\section*{Copper, acid and water in a pillar cell with an inert anode}

A cell plates copper pillars from a bath of copper sulfate and sulfuric acid at a steady current $I=60$ A. Its anode is inert and evolves oxygen, and the bath circulates through an external dissolver fed with CuO powder. From two analyses of the bath and two weighings we shall infer the current efficiency of the cathode, the fraction of the powder that dissolves, and the rate at which bath is carried out of the cell. We then find the feed that holds the bath steady, together with its uncertainty. At each \textbf{Predict}, write down an answer before reading on.

\subsection*{Premises and data}

The results hold for the following model.
\begin{enumerate}
\item Cell, dissolver and pipes form one well-mixed volume $V$. Evaporation removes pure water, and a level control adds pure water to keep $V$ constant.
\item The bath consists of water, CuSO$_4$ at molar concentration $c$ and H$_2$SO$_4$ at molar concentration $a$. Here $a$ counts half of all acidic protons, free or bound to sulfate, so $s=c+a$ is the total sulfate concentration. Water of hydration counts as water.
\item A constant fraction $\eta$ of the cathode current deposits copper from Cu$^{2+}$, and the rest evolves hydrogen. The whole anode current evolves oxygen. The gases leave, and the deposit does not redissolve.
\item CuO is fed at a constant molar rate $f$. A constant fraction $\varphi$ dissolves at once; the rest is filtered off and takes no further part.
\item The wafers carry bath out at a constant volume rate $q$, the drag-out, and bring none in. No acid is added during the run.
\end{enumerate}

The unknowns are $\eta$, $\varphi$ and $q$. The run lasts $\tau=100$ h, and subscripts 0 and 1 mark its start and end. The readings below were made for this exercise and rounded as data are.

\begin{center}
\begin{tabular}{lll}
Quantity & Reading & Standard uncertainty \\
\hline
Copper at the start, $c_0$ & 0.800 mol/L & 0.002 mol/L \\
Acid at the start, $a_0$ & 1.000 mol/L & 0.002 mol/L \\
Copper at the end, $c_1$ & 0.739 mol/L & 0.002 mol/L \\
Acid at the end, $a_1$ & 0.973 mol/L & 0.002 mol/L \\
Copper plated, $m_P$ & 6970 g & 10 g \\
CuO fed, $m_F$ & 8900 g & 10 g \\
Bath volume, $V$ & 200 L & 2 L \\
\end{tabular}
\end{center}

The seven errors are independent. We treat $I$, $\tau$ and the molar masses $M_{\mathrm{Cu}}=63.546$ g/mol and $M_{\mathrm{CuO}}=79.545$ g/mol as free of error.

\subsection*{Step 1: the loop without losses}

\paragraph{Predict.} Take $\eta=\varphi=1$ and $q=0$. What happens to the acid and the water when one mole of copper is plated? How much of that does one mole of CuO undo?

\paragraph{Answer.} The cathode, anode and dissolver reactions are
\begin{equation}
\begin{aligned}
\mathrm{Cu^{2+}}+2e^- &\rightarrow \mathrm{Cu},\\
\mathrm{H_2O} &\rightarrow \tfrac12\,\mathrm{O_2}+2\,\mathrm{H^+}+2e^-,\\
\mathrm{CuO}+2\,\mathrm{H^+} &\rightarrow \mathrm{Cu^{2+}}+\mathrm{H_2O}.
\end{aligned}
\label{eq:reactions}
\end{equation}
Per mole of copper plated, the electrodes remove one mole of Cu$^{2+}$ and one of water, and release two moles of H$^+$, which is one mole of acid. One mole of CuO reverses all three changes. The sum of the reactions is
\begin{equation}
\mathrm{CuO}\rightarrow\mathrm{Cu}+\tfrac12\,\mathrm{O_2},
\label{eq:net}
\end{equation}
and the feed must match the rate at which pairs of electrons pass,
\begin{equation}
r=\frac{I}{2F},
\label{eq:rate}
\end{equation}
where $F$ is the Faraday constant. Here $r=1.119$ mol/h, or $89.0$ g/h of CuO. The run used $m_F/\tau=89.0$ g/h, so its feeder was set for the loop without losses. Both concentrations nevertheless fell.

\subsection*{Step 2: the balances with losses}

\paragraph{Predict.} Let $\eta<1$, still with $q=0$. Can one choice of $f$ restore copper, acid and water together?

\paragraph{Answer.} The three reactions in \eqref{eq:reactions} now run at the rates $\eta r$, $r$ and $\varphi f$. A fourth, $2\,\mathrm{H^+}+2e^-\rightarrow\mathrm{H_2}$, runs at $(1-\eta)r$. Acid is made at the rate $r$ at the anode and consumed at $(1-\eta)r$ at the cathode and $\varphi f$ in the dissolver. With drag-out included,
\begin{equation}
\begin{aligned}
V\frac{dc}{dt}&=\varphi f-\eta r-qc,\\
V\frac{da}{dt}&=\eta r-\varphi f-qa,\\
w&=\varphi f-r,
\end{aligned}
\label{eq:balances}
\end{equation}
where $w$ is the net molar rate at which the reactions produce water.

For $q=0$, the choice $\varphi f=\eta r$ holds both copper and acid steady, but leaves $w=-(1-\eta)r$. The net reaction becomes
\begin{equation}
\eta\,\mathrm{CuO}+(1-\eta)\,\mathrm{H_2O}\rightarrow
\eta\,\mathrm{Cu}+\tfrac12\,\mathrm{O_2}+(1-\eta)\,\mathrm{H_2}.
\end{equation}
The oxide therefore closes all three balances when $\eta=1$, which gives back \eqref{eq:net}. For $\eta<1$ the level control must replace the water that is split.

\subsection*{Step 3: what the analyses can reveal}

Define the amounts $n_Q=r\tau$, $n_P=m_P/M_{\mathrm{Cu}}=\eta r\tau$ and $n_F=m_F/M_{\mathrm{CuO}}=f\tau$. The net amount of copper that the reactions put into solution during the run is
\begin{equation}
N=(\varphi f-\eta r)\tau=\varphi n_F-n_P.
\label{eq:Ndef}
\end{equation}

\paragraph{Predict.} Falling copper suggests too little oxide, and falling acid suggests too much. Can both readings be explained with $q=0$?

\paragraph{Answer.} With $q=0$, the copper balance would give $N=V(c_1-c_0)=-12.2$ mol, and the acid balance would give $N=V(a_0-a_1)=+5.4$ mol. The signs disagree, so drag-out is needed. Adding the first two lines of \eqref{eq:balances} cancels every reaction term:
\begin{equation}
V\frac{ds}{dt}=-qs,\qquad s(t)=s_0\,e^{-qt/V}.
\label{eq:sulfate}
\end{equation}
The sum of copper and acid thus measures the drag-out, whatever the efficiencies are.

The two concentration balances contain $\eta$ and $\varphi$ through the single combination $N$. Further analyses during the same run could therefore not separate them; the weighing of the deposit does that.

\subsection*{Step 4: the inversion}

\paragraph{Predict.} The sum $s$ responds to drag-out and ignores the reactions. Which combination of $c$ and $a$ stays constant under drag-out when $N=0$?

\paragraph{Answer.} Drag-out removes both solutes in proportion, so take the copper fraction $x=c/s$. In the quotient rule the terms in $q$ from \eqref{eq:balances} and \eqref{eq:sulfate} cancel, leaving
\begin{equation}
\frac{dx}{dt}=\frac{N}{\tau V s(t)}.
\end{equation}
Put $u=q\tau/V$. Inserting $s(t)$ and integrating over the run gives
\begin{equation}
x_1-x_0=\frac{N}{Vs_0}\,\frac{e^u-1}{u}.
\end{equation}
The analyses therefore yield
\begin{equation}
u=\ln\frac{s_0}{s_1},\qquad
N=V\tilde s\,(x_1-x_0),\qquad
\tilde s=\frac{s_0u}{e^u-1},
\label{eq:invert}
\end{equation}
and the parameters follow from the definitions and \eqref{eq:Ndef}:
\begin{equation}
q=\frac{Vu}{\tau},\qquad
\eta=\frac{n_P}{n_Q},\qquad
\varphi=\frac{n_P+N}{n_F}.
\label{eq:parameters}
\end{equation}

The data give $s_0=1.800$ mol/L and $s_1=1.712$ mol/L, so $u=0.0501$ and $\tilde s=1.755$ mol/L. The copper fraction falls from $0.4444$ to $0.4317$, and $N=-4.49$ mol. The dissolver supplied less copper than the cathode took. The reactions thus made acid, but drag-out removed more than they made.

The two curves in the figure cross at $q=0.100$ L/h and $N=-4.49$ mol, the one point that explains both the copper and the acid readings. Each curve gives the $N$ that one balance requires at a trial drag-out $q$, with $V$, $\tau$ and the four concentration readings held fixed. At $q=0$ they start from the conflicting values of Step 3, $-12.2$ mol and $+5.4$ mol; as drag-out accounts for more of each loss, the copper curve rises and the acid curve falls.

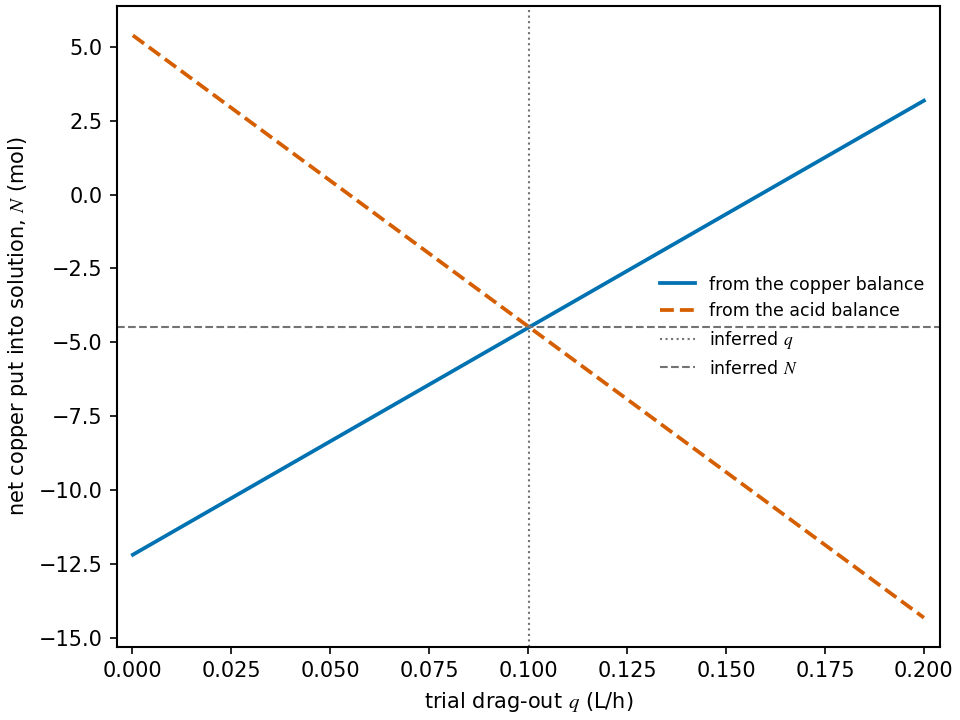

With $n_Q=111.93$ mol, $n_P=109.68$ mol and $n_F=111.89$ mol, we find $\eta=0.980$, $\varphi=0.940$ and $q=0.100$ L/h. Three parameters have been fixed by the three outcomes $c_1$, $a_1$ and $m_P$, so reproducing those outcomes is no independent test of the premises.

\subsection*{Step 5: how the errors carry through}

We work to first order in the errors, written $\delta$, and add independent contributions in quadrature. Let $\sigma$ be the standard uncertainty of one concentration reading and $\sigma_V$ that of the volume. The weighings give $\sigma_P=0.157$ mol for $n_P$ and $\sigma_F=0.126$ mol for $n_F$.

\paragraph{Predict.} Which of $\eta$, $\varphi$ and $q$ has the largest relative uncertainty? Look for a small difference between large readings.

\paragraph{Answer.} Since $\eta$ rests on one weighing, $\sigma_\eta=\sigma_P/n_Q$. For the drag-out, $\delta u=\delta s_0/s_0-\delta s_1/s_1$, and each $s_i$ has variance $2\sigma^2$. Hence
\begin{equation}
\left(\frac{\sigma_q}{q}\right)^2=
\frac{2\sigma^2}{u^2}\left(\frac1{s_0^2}+\frac1{s_1^2}\right)
+\left(\frac{\sigma_V}{V}\right)^2.
\label{eq:errq}
\end{equation}
The factor $1/u$ magnifies the relative errors of the analyses.

For $\varphi$ we need the error of $N$. Differentiating $x_i$ and $\ln\tilde s$ gives
\begin{equation}
\delta x_i=\frac{a_i\,\delta c_i-c_i\,\delta a_i}{s_i^2},\qquad
\frac{\delta\tilde s}{\tilde s}=(1-\beta)\frac{\delta s_0}{s_0}+\beta\,\frac{\delta s_1}{s_1},
\end{equation}
where $\beta=1/(1-e^{-u})-1/u=0.504$. Then \eqref{eq:invert} gives
\begin{equation}
\delta N=V\tilde s\,(\delta x_1-\delta x_0)
+N\left[(1-\beta)\frac{\delta s_0}{s_0}+\beta\,\frac{\delta s_1}{s_1}+\frac{\delta V}{V}\right].
\label{eq:dN}
\end{equation}
Each reading enters both $x_i$ and $s_i$, so its terms must be collected before squaring:
\begin{equation}
\begin{aligned}
\frac{\partial N}{\partial c_0}&=-\frac{V\tilde s\,a_0}{s_0^2}+\frac{(1-\beta)N}{s_0}=-109.6\ \mathrm{L},\\
\frac{\partial N}{\partial a_0}&=\frac{V\tilde s\,c_0}{s_0^2}+\frac{(1-\beta)N}{s_0}=85.4\ \mathrm{L},\\
\frac{\partial N}{\partial c_1}&=\frac{V\tilde s\,a_1}{s_1^2}+\frac{\beta N}{s_1}=115.2\ \mathrm{L},\\
\frac{\partial N}{\partial a_1}&=-\frac{V\tilde s\,c_1}{s_1^2}+\frac{\beta N}{s_1}=-89.8\ \mathrm{L}.
\end{aligned}
\label{eq:sens}
\end{equation}
With $y$ running over these four readings, and with $N$, $n_P$ and $n_F$ resting on separate data,
\begin{equation}
\sigma_N^2=\sigma^2\sum_y\left(\frac{\partial N}{\partial y}\right)^2+\left(\frac{N\sigma_V}{V}\right)^2,
\qquad
\sigma_\varphi^2=\frac{\sigma_N^2+\sigma_P^2+\varphi^2\sigma_F^2}{n_F^2}.
\end{equation}
Here $\sigma_N=0.41$ mol, which supplies $81$\% of the variance of $\varphi$. The inferred parameters are
\begin{equation}
\begin{aligned}
\eta&=0.9799\pm0.0014,\\
\varphi&=0.940\pm0.004,\\
q&=(0.100\pm0.005)\ \mathrm{L/h}.
\end{aligned}
\end{equation}
The drag-out has the largest relative uncertainty, $4.7$\%. Both $\eta$ and $\varphi$ lie more than ten standard uncertainties below one.

\subsection*{Step 6: closing the real balance}

\paragraph{Predict.} The bath is to be held at the set points $c_*=0.800$ mol/L and $a_*=1.000$ mol/L, which carry no error. Is a change of the oxide feed enough?

\paragraph{Answer.} By \eqref{eq:sulfate}, sulfate is lost at a rate that no oxide feed can alter. Add pure H$_2$SO$_4$ at a molar rate $g$, which adds $g$ to the acid line of \eqref{eq:balances}. With $\eta$, $\varphi$ and $q$ unchanged, both derivatives vanish at the set points when
\begin{equation}
f_*=\frac{\eta r+qc_*}{\varphi},\qquad g_*=q\,(c_*+a_*).
\label{eq:steady}
\end{equation}
The acid dose replaces the acid dragged out and also dissolves the oxide that replaces the copper dragged out. For $\eta=\varphi=1$ and $q=0$, these rates reduce to $f_*=I/(2F)$ and $g_*=0$.

For our run $g_*=(0.180\pm0.008)$ mol/h, with the relative uncertainty \eqref{eq:errq}. The oxide feed is $f_*M_{\mathrm{CuO}}=99.6$ g/h. The reactions then produce water at the rate
\begin{equation}
w_*=qc_*-(1-\eta)r=0.058\ \mathrm{mol/h}.
\end{equation}
The level control supplies the water lost by drag-out and evaporation, less this amount.

\paragraph{Predict.} The acid readings were needed to find both $q$ and $\varphi$. Do their errors matter as much for $f_*$ as those of the copper readings?

\paragraph{Answer.} The three parameters share data, so we return to the readings. Let $n_D=Vuc_*$ be the copper dragged out in a time $\tau$ at the set point. The copper required is $n_R=n_P+n_D$, the copper supplied in the run was $n_S=n_P+N$, and \eqref{eq:steady} becomes $f_*=(n_F/\tau)\,n_R/n_S$. Its logarithmic differential is
\begin{equation}
\frac{\delta f_*}{f_*}=\frac{\delta n_F}{n_F}
+\left(\frac1{n_R}-\frac1{n_S}\right)\delta n_P
+\frac{\delta n_D}{n_R}-\frac{\delta N}{n_S},
\label{eq:df}
\end{equation}
with $\delta n_D=Vc_*\,\delta u+n_D\,\delta V/V$ and $\delta N$ from \eqref{eq:dN}. Raising each reading in turn by its standard uncertainty shifts the oxide feed as follows.

\begin{center}
\begin{tabular}{lr}
Reading raised & Shift of feed (g/h) \\
\hline
$c_0$ & $0.358$ \\
$a_0$ & $-0.011$ \\
$c_1$ & $-0.376$ \\
$a_1$ & $0.012$ \\
$m_P$ & $-0.016$ \\
$m_F$ & $0.112$ \\
$V$ & $0.110$ \\
\end{tabular}
\end{center}

Adding the shifts in quadrature gives
\begin{equation}
f_*M_{\mathrm{CuO}}=(99.6\pm0.5)\ \mathrm{g/h}.
\end{equation}
Each acid reading shifts the feed by less than a tenth as much as the corresponding copper reading. To see why, write $f_*/f-1=(n_D-N)/n_S$ and integrate the copper balance over the run:
\begin{equation}
n_D-N=V(c_0-c_1)+q\int_0^\tau(c_*-c)\,dt.
\end{equation}
The first term contains no acid reading and makes up $12.2$ mol of the total $12.5$ mol. The acid errors act through the remainder and through $n_S$, the denominator of a correction that is itself $12$\% of the feed.

\subsection*{Step 7: an error shared by two readings}

\paragraph{Predict.} Suppose the final sample was diluted before analysis, so that $c_1$ and $a_1$ are both low by the fraction $\epsilon=1$\%. Which of the inferred parameters suffers most?

\paragraph{Answer.} Dilution leaves $x_1$ and the weighings unchanged, so $\eta$ is unaffected. To first order $\delta u=\epsilon$, and \eqref{eq:dN} gives $\delta N=-\beta N\epsilon$. From \eqref{eq:parameters} and \eqref{eq:df},
\begin{equation}
\frac{\delta q}{q}=\frac{\epsilon}{u},\qquad
\delta\varphi=-\frac{\beta N\epsilon}{n_F},\qquad
\frac{\delta f_*}{f_*}=\epsilon\left(\frac{Vc_*}{n_R}+\frac{\beta N}{n_S}\right).
\end{equation}
The dissolved fraction moves by $0.0002$, less than a tenth of its standard uncertainty. The drag-out, and with it the acid dose, comes out $20$\% too high, because the inversion reads the dilution as lost sulfate. The oxide feed comes out $1.3$ g/h too high, more than twice its standard uncertainty from the seven independent errors.